\section*{Gain of a uniform-field avalanche diode near breakdown}

\subsection*{Question}

An avalanche photodiode has a multiplication layer of width $W$ in which the field has the uniform magnitude $E$. Electrons enter the layer at one face. An electron creates $a$ electron--hole pairs per unit length of its path, and a hole creates $b$ pairs per unit length, with
\begin{equation}
a(E)=A\,e^{-B/E},\qquad b=k\,a,\qquad 0<k<1, \label{law}
\end{equation}
where $A$, $B$ and $k$ are positive constants. The voltage $V=EW$ is the full potential difference across the layer, the built-in part included.

\begin{enumerate}
\item[(a)] Find the electron-injection gain $M$ as a function of $aW$. (5 marks)
\item[(b)] Find the breakdown field $E_B$ and the logarithmic slope $n$ of $a(E)$ at breakdown. (4 marks)
\item[(c)] Show that for $V\to V_B$ from below
\begin{equation}
M\simeq\frac{1-k}{k\,\ln(1/k)\,n\,(1-V/V_B)} . \label{target}
\end{equation}
(5 marks)
\item[(d)] Find the next term of the expansion, and the exponent $m$ for which the form $1/[1-(V/V_B)^m]$ has the same leading behaviour. (3 marks)
\item[(e)] Evaluate the result for a germanium model diode in which holes are the dominant ionising carriers. (3 marks)
\end{enumerate}

\subsection*{Premises}

The current is steady and flows in one dimension. The ionisation coefficients depend on the local field alone. Inside the layer, pairs arise from impact ionisation alone, and recombination is absent. No holes enter at the face where the electrons leave. The charge of the multiplied carriers does not alter the field, so $E$ stays uniform and $V$ is proportional to $E$. Throughout, $L=\ln(1/k)$, which is positive because $k<1$.

\subsection*{(a) Gain of the layer}

Let $x$ run from $0$ to $W$ along the drift of the electrons. Holes drift towards smaller $x$. The two carrier types have opposite charges and opposite velocities, so their electric currents have the same direction, and the magnitudes $J_n(x)$ and $J_p(x)$ of the current densities add.

The pairs created per unit volume and time, multiplied by the elementary charge, amount to $aJ_n+bJ_p$. Each pair adds one electron to the flow towards larger $x$ and one hole to the flow towards smaller $x$. Therefore
\begin{equation}
\frac{dJ_n}{dx}=aJ_n+bJ_p,\qquad
\frac{dJ_p}{dx}=-(aJ_n+bJ_p). \label{cont}
\end{equation}
The sum of the two equations shows that $J=J_n+J_p$ does not depend on $x$. The boundary conditions are $J_n(0)=J_0$, the injected current density, and $J_p(W)=0$, which means $J_n(W)=J$. The gain is $M=J/J_0$.

Insert $J_p=J-J_n$ and $b=ka$ into the first equation:
\begin{equation}
\frac{dJ_n}{dx}-(1-k)a\,J_n=k\,a\,J . \label{ode}
\end{equation}
Since $E$ is uniform, $a$ is constant in $x$. Multiplication by the integrating factor $e^{-(1-k)ax}$ gives
\begin{equation}
\frac{d}{dx}\left[J_n\,e^{-(1-k)ax}\right]=k\,a\,J\,e^{-(1-k)ax}.
\end{equation}
Integrate from $x$ to $W$, use $J_n(W)=J$, and multiply by $e^{(1-k)ax}$:
\begin{equation}
J\,e^{-(1-k)a(W-x)}-J_n(x)=\frac{k}{1-k}\,J\left[1-e^{-(1-k)a(W-x)}\right].
\end{equation}
Solving for $J_n(x)$ and collecting the exponentials gives
\begin{equation}
\frac{J_n(x)}{J}=\frac{e^{-(1-k)a(W-x)}-k}{1-k}. \label{profile}
\end{equation}
At $x=0$ the left side equals $J_0/J=1/M$. Hence
\begin{equation}
M=\frac{1-k}{e^{-(1-k)aW}-k}. \label{gain}
\end{equation}
For $aW=0$ this gives $M=1$, as it must without ionisation.

The right side of \eqref{profile} increases with $x$, so its smallest value is $1/M$, at $x=0$. The electron current is therefore positive in the whole layer when the denominator of \eqref{gain} is positive. The hole current is not negative either, because $J_n(x)\le J_n(W)=J$.

\subsection*{(b) Breakdown field and logarithmic slope}

As $aW$ grows from zero, $1/M$ falls continuously from 1. Breakdown is the point at which it first reaches zero, so that a finite current needs no injection. With the subscript $B$ for values at breakdown, the condition is
\begin{equation}
e^{-(1-k)a_BW}=k
\quad\Longrightarrow\quad
a_BW=\frac{L}{1-k}. \label{bd}
\end{equation}
By \eqref{law}, $a(E)$ rises steadily from $0$ towards $A$ as $E$ goes from $0$ to infinity. A finite breakdown field therefore exists, and is unique, if
\begin{equation}
\frac{AW(1-k)}{L}>1, \label{exist}
\end{equation}
which is assumed from here on. Insertion of the ionisation law into \eqref{bd} gives
\begin{equation}
AW\,e^{-B/E_B}=\frac{L}{1-k},
\end{equation}
and the logarithm of this equation yields
\begin{equation}
\frac{B}{E_B}=\ln\left[\frac{AW(1-k)}{\ln(1/k)}\right],
\qquad V_B=E_BW. \label{EB}
\end{equation}

The logarithmic slope of the ionisation coefficient follows from $\ln a=\ln A-B/E$:
\begin{equation}
\frac{d\ln a}{d\ln E}=E\,\frac{d}{dE}\left(-\frac{B}{E}\right)=\frac{B}{E}.
\end{equation}
At breakdown its value is
\begin{equation}
n=\frac{B}{E_B}=\ln\left[\frac{AW(1-k)}{\ln(1/k)}\right]. \label{n}
\end{equation}
Thus $a$ varies to first order around $E_B$ like the power $E^n$. Condition \eqref{exist} is the statement $n>0$.

\subsection*{(c) Approach to breakdown}

Let $\varepsilon=1-V/V_B$ with $0<\varepsilon<1$. Because $W$ is fixed, $E=E_B(1-\varepsilon)$. The exponent in the ionisation law then changes by
\begin{equation}
\frac{B}{E}-\frac{B}{E_B}=n\left(\frac{1}{1-\varepsilon}-1\right)=\frac{n\varepsilon}{1-\varepsilon},
\end{equation}
so that
\begin{equation}
\frac{a}{a_B}=\exp\left(-\frac{n\varepsilon}{1-\varepsilon}\right). \label{ratio}
\end{equation}
Define the distance from breakdown in the exponent of \eqref{gain},
\begin{equation}
u=(1-k)(a_B-a)W=L\left[1-\exp\left(-\frac{n\varepsilon}{1-\varepsilon}\right)\right], \label{u}
\end{equation}
where \eqref{bd} supplied the factor $L$. Then $(1-k)aW=L-u$, and since $e^{-L}=k$,
\begin{equation}
e^{-(1-k)aW}=k\,e^{u}.
\end{equation}
The gain \eqref{gain} becomes
\begin{equation}
M=\frac{1-k}{k\,(e^{u}-1)}. \label{Mu}
\end{equation}
No approximation has been made up to this point. For $\varepsilon\to0$, equation \eqref{u} gives $u=Ln\varepsilon+O(\varepsilon^2)$, and $e^u-1=u+O(u^2)$. Therefore
\begin{equation}
\frac{1}{M}=\frac{kLn}{1-k}\,\varepsilon+O(\varepsilon^2), \label{inv}
\end{equation}
and the reciprocal gives, with $L=\ln(1/k)$,
\begin{equation}
\lim_{V\to V_B}\left(1-\frac{V}{V_B}\right)M=\frac{1-k}{k\,\ln(1/k)\,n}.
\end{equation}
This is the required result \eqref{target}. The gain diverges as the inverse first power of $1-V/V_B$, while the slope $n$ of the ionisation law enters the prefactor.

\subsection*{(d) Next term and equivalent exponent}

Expand \eqref{u} to second order. With $n\varepsilon/(1-\varepsilon)=n\varepsilon+n\varepsilon^2+O(\varepsilon^3)$,
\begin{equation}
u=Ln\varepsilon\left[1+\left(1-\frac n2\right)\varepsilon+O(\varepsilon^2)\right].
\end{equation}
The reciprocal is
\begin{equation}
\frac1u=\frac{1}{Ln\varepsilon}+\frac1L\left(\frac12-\frac1n\right)+O(\varepsilon).
\end{equation}
From $e^u-1=u(1+u/2+\dots)$ follows $1/(e^u-1)=1/u-1/2+O(u)$. Insertion into \eqref{Mu} gives
\begin{equation}
M=\frac{1-k}{kLn\,\varepsilon}+c_0+O(\varepsilon),\qquad
c_0=\frac{1-k}{k}\left[\frac1L\left(\frac12-\frac1n\right)-\frac12\right]. \label{two}
\end{equation}
The first correction to the leading law is thus a constant, independent of the voltage.

For the second request, write $V/V_B=1-\varepsilon$ and expand the denominator of the given form:
\begin{equation}
1-(1-\varepsilon)^m=m\varepsilon+O(\varepsilon^2).
\end{equation}
Comparison with \eqref{inv} fixes the exponent,
\begin{equation}
m=\frac{k\,\ln(1/k)}{1-k}\,n . \label{m}
\end{equation}
The inequality $\ln y<y-1$ for $y>1$, taken at $y=1/k$, gives $\ln(1/k)<(1-k)/k$. The factor in front of $n$ is therefore smaller than 1, and $m<n$. For $k\to1$ at fixed $AW>1$, the ratio $\ln(1/k)/(1-k)$ tends to 1, so both $m$ and $n$ tend to $\ln(AW)$.

\subsection*{(e) Germanium model diode with dominant holes}

Now holes are injected and have the larger ionisation coefficient. Let $a_p$ and $a_n$ be the coefficients of holes and electrons. With the coordinate $y=W-x$, which runs along the drift of the holes, equations \eqref{cont} become
\begin{equation}
\frac{dJ_p}{dy}=a_pJ_p+a_nJ_n,\qquad
\frac{dJ_n}{dy}=-(a_pJ_p+a_nJ_n).
\end{equation}
The boundary conditions are $J_p=J_0$ at $y=0$ and $J_n=0$ at $y=W$. This is the problem of part (a) with the carrier labels exchanged. All results hold with
\begin{equation}
a_p=A\,e^{-B/E},\qquad k=\frac{a_n}{a_p}<1,
\end{equation}
and $M$ is now the hole-injection gain.

The layer is 1000 nm thick. The parameters $A=1$ nm$^{-1}$, $B=0.13$ V/nm and $k=0.4$ are assumed, so the numbers below belong to the model and are not measured properties of germanium. The slope \eqref{n} is
\begin{equation}
n=\ln\left(655\right)=6.48.
\end{equation}
It is positive, so condition \eqref{exist} is met. The breakdown field is $E_B=B/n=0.0200$ V/nm, and the breakdown voltage is $V_B=E_BW=20.0$ V. Equation \eqref{m} gives the equivalent exponent $m=3.96$.

Let the diode be biased at $V/V_B=0.98$, which is $V=19.6$ V and $\varepsilon=0.0200$. The leading law gives
\begin{equation}
M\simeq\frac{1}{m\varepsilon}=12.6.
\end{equation}
The constant in \eqref{two} is $c_0=-0.184$, which changes the estimate to 12.4. For comparison, \eqref{u} gives $u=0.1136$, and the full expression \eqref{Mu} yields
\begin{equation}
M=\frac{1-k}{k\,(e^u-1)}=12.5.
\end{equation}
At this bias the leading law exceeds the full gain of the model by 1.2 per cent, and the constant term brings the estimate closer to the full gain.

The plot below shows the gain of this model diode against $V/V_B$, with $W=1000$ nm, $k=0.4$, $A$ and $B$ held fixed, for the full expression \eqref{Mu}, the leading law and the form of part (d) with $m=3.96$. On the logarithmic scale the three curves draw together towards breakdown. Far below it the leading law drops under 1, while the full gain levels off near 1 and the form of part (d) stays somewhat above the full gain.

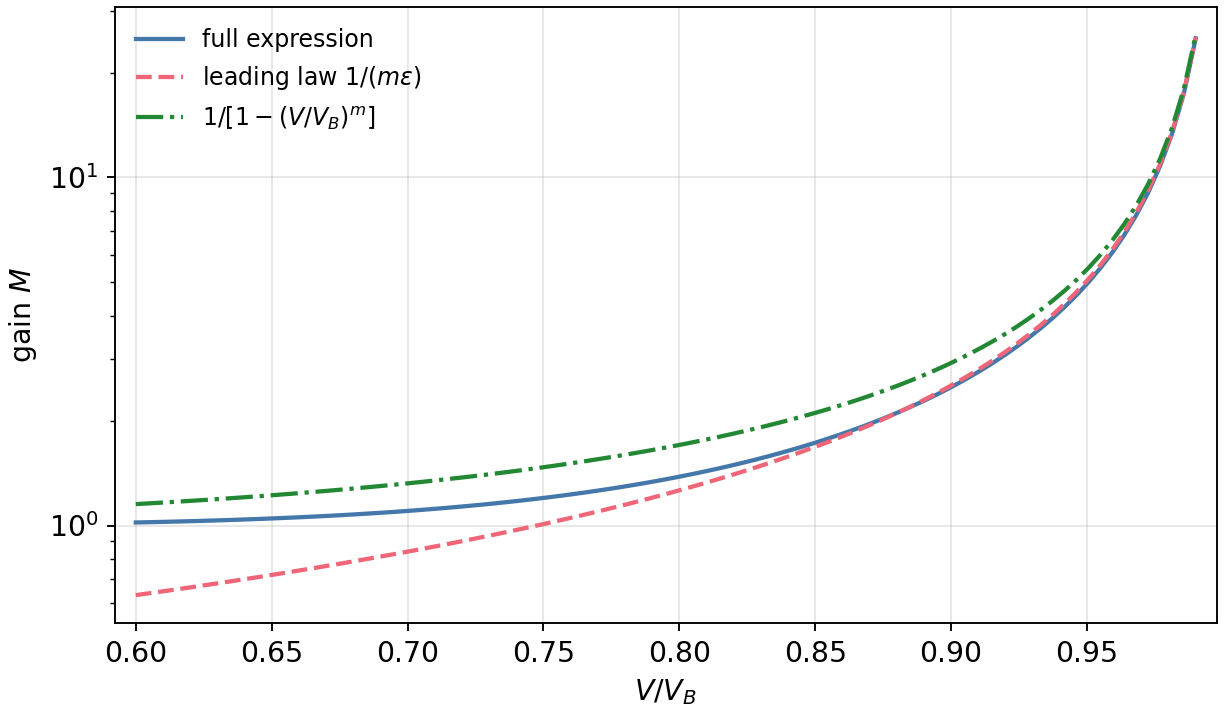

